# Field-ripple penalty of multi-epitaxial pillars

A charge-balanced drift region consists of alternating n-type and p-type pillars whose donor and acceptor charges cancel in the lateral average. When the pillars are built up by repeated growth steps, the cancellation can vary periodically along the growth direction. The following derivation gives the resulting loss of breakdown voltage for a sinusoidal imbalance.

## Premises and conventions

The coordinate $y$ runs along the growth direction and along the electric field, so $E_y>0$. The coordinate $x$ runs across the pillars, and nothing depends on the third coordinate. The elementary charge is $q>0$, and net doping means ionised donors minus ionised acceptors. Angle brackets denote an average over $y$ or over a phase angle, as indicated.

1. **Section.** The section $0\le y\le L$ is fully depleted, and mobile charge is left out of Gauss's law. Initially $L=mh$, where $h$ is the ripple period and $m$ is a positive integer.
2. **Doping.** The net doping is
$$N(x,y)=N_\perp(x)+\delta N\,\sin\frac{2\pi y}{h},\qquad \delta N>0 .$$
The balanced part $N_\perp$ is periodic in $x$, has zero lateral average, and is mirror-symmetric about each pillar centre plane. Thus $\delta N$ is the amplitude of the *laterally averaged* net doping.
3. **Dielectric.** The permittivity tensor is uniform and diagonal, with components $\varepsilon_\perp$ along $x$ and $\varepsilon$ along $y$. Spontaneous and piezoelectric polarisation are uniform and add no bulk charge.
4. **Field.** The field has the lateral period and mirror symmetry of the doping. Fringe fields of the end contacts are excluded from the section, so $E_y$ does not depend on $x$ there.
5. **Ionisation.** Electrons and holes have the same local ionisation coefficient
$$\alpha(E)=A E^n,\qquad A>0,\quad n>1 .$$
Breakdown is evaluated along a pillar centre line. Thermal generation inside the section and multiplication outside it are set to zero.

## From doping ripple to field ripple

Gauss's law in the section reads
$$\varepsilon_\perp\frac{\partial E_x}{\partial x}+\varepsilon\frac{\partial E_y}{\partial y}=qN(x,y).$$
Average it over one lateral period. The first term vanishes because $E_x$ is periodic in $x$, and $N_\perp$ vanishes by charge balance. What remains is
$$\varepsilon\frac{dE_y}{dy}=q\,\delta N\sin\frac{2\pi y}{h}.$$
Integration from the start of the section gives
$$E_y(y)=E_y(0)+\frac{q\,\delta N\,h}{2\pi\varepsilon}\left(1-\cos\frac{2\pi y}{h}\right).$$
Define
$$e=\frac{q\,\delta N\,h}{2\pi\varepsilon},\qquad E_0=E_y(0)+e .$$
Then
$$\boxed{E_y(y)=E_0-e\cos\frac{2\pi y}{h}}$$
and $e$ is the amplitude of the field ripple. The case treated is $0<e<E_0$, in which the field keeps its sign.

The field on the centre line has no other component. Mirror symmetry makes $E_x$ odd about the centre plane, so $E_x=0$ on it. The magnitude entering $\alpha$ is therefore $E_y$, and the centre line is a field line.

The cosine integrates to zero over whole periods. The voltage across the section is thus
$$V=\int_0^L E_y\,dy=E_0L .$$
At fixed $L$, a fractional change of $E_0$ at breakdown equals the fractional change of the breakdown voltage.

## The breakdown condition

Let $J_p$ and $J_n$ be the hole and electron current densities along the centre line, both counted positive along $y$. In a steady state their sum $J$ is constant along this line in the one-dimensional current model. Holes travel towards larger $y$, and each ionisation event adds one hole, so
$$\frac{dJ_p}{dy}=\alpha(J_p+J_n)=\alpha J .$$
Integrating gives $J_p(L)=J_p(0)+J\int_0^L\alpha\,dy$. Adding $J_n(L)$ to both sides and solving for $J$ yields
$$J=\frac{J_p(0)+J_n(L)}{1-\int_0^L\alpha\,dy}.$$
The numerator is the current injected at the two ends. For a fixed positive injection, the current diverges when
$$\int_0^L A\,E_y^n\,dy=1 .$$

Without ripple the field is uniform, and its breakdown value $E_c$ follows from $A E_c^nL=1$:
$$E_c=(AL)^{-1/n}.$$
With ripple, put $\theta=2\pi y/h$. Each of the $m$ periods contributes equally, so the condition becomes
$$\left\langle(E_0-e\cos\theta)^n\right\rangle=E_c^n,
\qquad
\langle f\rangle=\frac1{2\pi}\int_0^{2\pi}f(\theta)\,d\theta .$$
In the scaled variables
$$u=\frac{E_0}{E_c},\qquad s=\frac{e}{E_c},$$
it is
$$F(u)\equiv\left\langle(u-s\cos\theta)^n\right\rangle=1. \tag{1}$$

## Existence and sign of the penalty

A solution with a field of one sign requires $u>s$. In this range
$$F'(u)=n\left\langle(u-s\cos\theta)^{n-1}\right\rangle>0,$$
so there is at most one solution. At the lower end,
$$F(s)=s^n\left\langle(1-\cos\theta)^n\right\rangle .$$
Using $1-\cos\theta=2\sin^2(\theta/2)$ and the beta integral,
$$\left\langle(1-\cos\theta)^n\right\rangle
=2^n\left\langle\sin^{2n}\frac{\theta}{2}\right\rangle
=\frac{2^n\,\Gamma(n+\tfrac12)}{\sqrt\pi\,\Gamma(n+1)} .$$
Hence $F(s)<1$ if
$$s<s_{\max}=\left[\frac{2^n\,\Gamma(n+\tfrac12)}{\sqrt\pi\,\Gamma(n+1)}\right]^{-1/n}. \tag{2}$$

The function $z^n$ is strictly convex for $z>0$ and $n>1$. Jensen's inequality therefore gives $\langle(1-\cos\theta)^n\rangle>1$, which implies $s_{\max}<1$. It also gives, for $0<s<1$,
$$F(1)=\left\langle(1-s\cos\theta)^n\right\rangle>1 .$$
Under condition (2), continuity places the unique solution in $s<u<1$. The ripple lowers the breakdown voltage, although the ripple field itself averages to zero.

## Expansion for a small ripple

Let $r=e/E_0=s/u<1$. The binomial series of $(1-r\cos\theta)^n$ converges uniformly in $\theta$ for fixed $r<1$, so it may be averaged term by term. Odd powers of the cosine average to zero, while
$$\langle\cos^2\theta\rangle=\frac12,\qquad \langle\cos^4\theta\rangle=\frac38 .$$
Consequently
$$\left\langle(1-r\cos\theta)^n\right\rangle
=1+\frac{n(n-1)}4r^2+\frac{n(n-1)(n-2)(n-3)}{64}r^4+O(r^6). \tag{3}$$

The leading penalty follows at once. Equation (1) is $u^n\langle(1-r\cos\theta)^n\rangle=1$. Taking the power $-1/n$ of the average gives
$$u=\left[1+\frac{n(n-1)}4r^2+O(r^4)\right]^{-1/n}
=1-\frac{n-1}{4}r^2+O(r^4).$$
With $V_c=E_cL$ for the section without ripple and $V_b=E_0L$ for the section with ripple,
$$\boxed{\Delta\equiv\frac{V_c-V_b}{V_c}=1-u
=\frac{n-1}{4}\frac{e^2}{E_0^2}+O\!\left(\frac{e^4}{E_0^4}\right)} \tag{4}$$
Since $E_0=E_c[1+O(s^2)]$, replacing $E_0$ by $E_c$ in the leading term changes $\Delta$ at fourth order.

The factor $n-1$ has two origins. Averaging the ionisation coefficient produces $n(n-1)/4$. Restoring the ionisation integral to one by lowering the mean field divides this excess by $n$.

### The next term

For design at fixed $e$, the known ratio is $s=e/E_c$, since $E_c$ does not depend on the ripple. Let $X=s^2$. Multiplying (3) by $u^n$ and using $r=s/u$ turns (1) into
$$u^n+c_2Xu^{n-2}+c_4X^2u^{n-4}+O(X^3)=1,$$
where
$$c_2=\frac{n(n-1)}4,\qquad c_4=\frac{n(n-1)(n-2)(n-3)}{64}.$$
The left side is analytic near $u=1$, $X=0$, and its derivative with respect to $u$ there is $n\ne0$. The implicit function theorem therefore permits the expansion
$$u=1+u_1X+u_2X^2+O(X^3).$$

The terms of first order require $nu_1+c_2=0$, hence
$$u_1=-\frac{n-1}4 .$$
The terms of second order require
$$nu_2+\frac{n(n-1)}2u_1^2+c_2(n-2)u_1+c_4=0 .$$
Substitution gives
$$u_2=(n-1)\left[-\frac{(n-1)^2}{32}+\frac{(n-1)(n-2)}{16}-\frac{(n-2)(n-3)}{64}\right].$$
Over the common denominator 64, the bracket has the numerator
$$-2(n-1)^2+4(n-1)(n-2)-(n-2)(n-3)=n(n-3).$$
Thus
$$u_2=\frac{n(n-1)(n-3)}{64}$$
and
$$\Delta=\frac{n-1}{4}\frac{e^2}{E_c^2}
\left[1-\frac{n(n-3)}{16}\frac{e^2}{E_c^2}\right]+O\!\left(\frac{e^6}{E_c^6}\right). \tag{5}$$
For $n>3$, the second term reduces the penalty computed from the leading term at fixed $e/E_c$.

## Incomplete periods and the many-period limit

Whole periods can be replaced by any section length $L=Mh$, with $M>0$ not necessarily an integer. Let $\bar E=V/L$ be the mean field and write
$$E_y=\bar E+\delta E,\qquad \langle\delta E\rangle_L=0,$$
where $\langle\cdot\rangle_L$ is the average over the section. The linear term in the ionisation average vanishes by this definition. If $\rho=\max|\delta E|/\bar E$ is small,
$$\bar E^n\left[1+\frac{n(n-1)}2\frac{\langle\delta E^2\rangle_L}{\bar E^2}+O(\rho^3)\right]=E_c^n .$$
The same inversion as before gives
$$\Delta=\frac{n-1}{2}\frac{\langle\delta E^2\rangle_L}{E_c^2}+O(\rho^3). \tag{6}$$
The leading penalty is therefore set by the variance of the field.

For the sinusoidal ripple, the mean of $\cos(2\pi y/h)$ is $\sin(2\pi M)/(2\pi M)$. Subtracting it and averaging the square gives
$$\frac{\langle\delta E^2\rangle_L}{e^2}
=\frac12+\frac{\sin4\pi M}{8\pi M}-\frac{\sin^2 2\pi M}{4\pi^2M^2}. \tag{7}$$
The last two terms vanish when $M$ is a positive integer. For other lengths, their sum has magnitude at most
$$\frac1{8\pi M}+\frac1{4\pi^2M^2},$$
which tends to zero as $M\to\infty$. The coefficient in (4) is thus recovered over many periods, whatever fraction of a period is left at the end.

## Consequences for the growth sequence

Substituting $e$ and $E_c$ into the leading term gives
$$\Delta\simeq\frac{n-1}{4}
\left(\frac{q\,\delta N\,h}{2\pi\varepsilon}\right)^2(AL)^{2/n}. \tag{8}$$
Three design rules follow at this order.

- At fixed $\delta N$ and $L$, halving the ripple period divides the penalty by four.
- At fixed $L$, changes of $\delta N$ and $h$ that preserve $\delta N\,h$ leave the penalty unchanged.
- At fixed $\delta N$ and $h$, a longer section has a larger fractional penalty, in proportion to $L^{2/n}$, because its uniform breakdown field $E_c$ is lower.

Equation (8) can also be solved for the ripple amplitude that uses up a prescribed small penalty $\Delta$:
$$\delta N=\frac{4\pi\varepsilon E_c}{qh}\sqrt{\frac{\Delta}{n-1}} .$$

A periodic imbalance with several harmonics follows from (6). Let the laterally averaged net doping be the finite sum
$$\sum_{k\ge1}\delta N_k\sin\left(\frac{2\pi ky}{h}+\varphi_k\right).$$
Integrating Gauss's law harmonic by harmonic gives field amplitudes
$$e_k=\frac{q\,\delta N_k\,h}{2\pi k\varepsilon}.$$
Different harmonics are orthogonal over whole periods, so their variances add:
$$\Delta=\frac{n-1}{4E_c^2}\sum_{k\ge1}e_k^2+O(\rho^3).$$
For equal doping amplitudes, the $k$th harmonic contributes $1/k^2$ of the first harmonic's leading penalty.

## Numerical illustration: GaN with repeated regrowth

Consider a model GaN section grown along the $c$ axis in 20 regrowth steps of 500 nm each. One ripple period is assigned to each step, so $L$ = 10000 nm. The static relative permittivity parallel to $c$ is 10.4 at 300 K (compiled value, Ioffe Institute), and $\varepsilon$ is this number times the vacuum permittivity.

The laterally averaged ripple amplitude is assumed to be $\delta N$ = 2 × 10¹⁷ cm$^{-3}$. The ionisation law is assumed to have $n$ = 7 and $\alpha$ = 200 cm$^{-1}$ at an assumed reference field $E_r$ = 2 × 10⁶ V/cm. These parameters fix $A=\alpha(E_r)/E_r^n$, and therefore
$$E_c=E_r\,[\alpha(E_r)L]^{-1/n}.$$

The steps of the calculation give:

| Quantity | Value |
|---|---|
| Field-ripple amplitude $e$ | 2.77 × 10⁵ V/cm |
| Uniform breakdown field $E_c$ | 2.52 × 10⁶ V/cm |
| Ratio $s=e/E_c$ | 0.110 |
| Upper limit $s_{\max}$ from (2) | 0.625 |
| Breakdown voltage without ripple, $V_c$ | 2517 V |
| Leading penalty, $(n-1)s^2/4$ | 1.82 % |
| Penalty with the next term, (5) | 1.78 % |

The ratio $s$ satisfies condition (2), so the breakdown solution exists and is unique. For the chosen integer exponent, the binomial expansion terminates, and (1) becomes
$$u^7+\frac{21}{2}s^2u^5+\frac{105}{8}s^4u^3+\frac{35}{16}s^6u=1 .$$
Its root in $s<u<1$ is $u$ = 0.98222. The full penalty of the model is therefore 1.78 %, and the leading term differs from it by 2.1 % of its value.

The penalty $\Delta$ is plotted against the ripple ratio $s=e/E_c$ at fixed $n$ = 7, from the full condition (1), from the leading term and from (5). The three curves nearly coincide at the ratio of the example, $s$ = 0.110. Towards the right-hand end, the leading term overestimates the full penalty, while (5) underestimates it and even turns downwards.

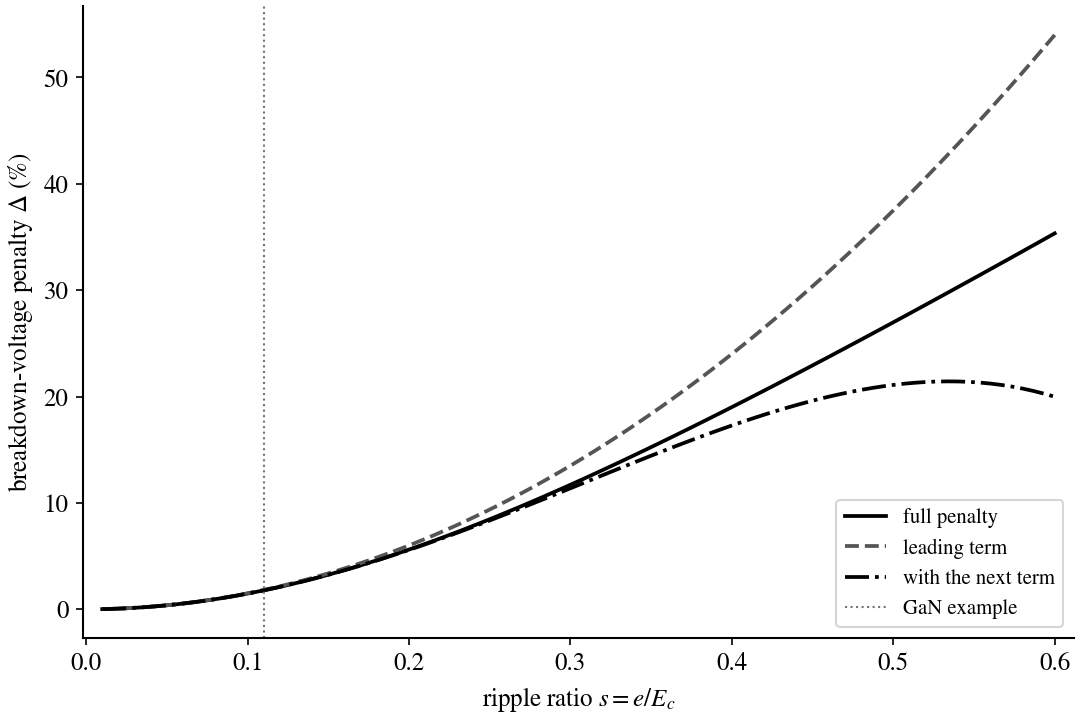

The breakdown voltage falls from 2517 V to 2472 V, a loss of 44.8 V. This loss belongs to the model section with the assumed ripple and ionisation law.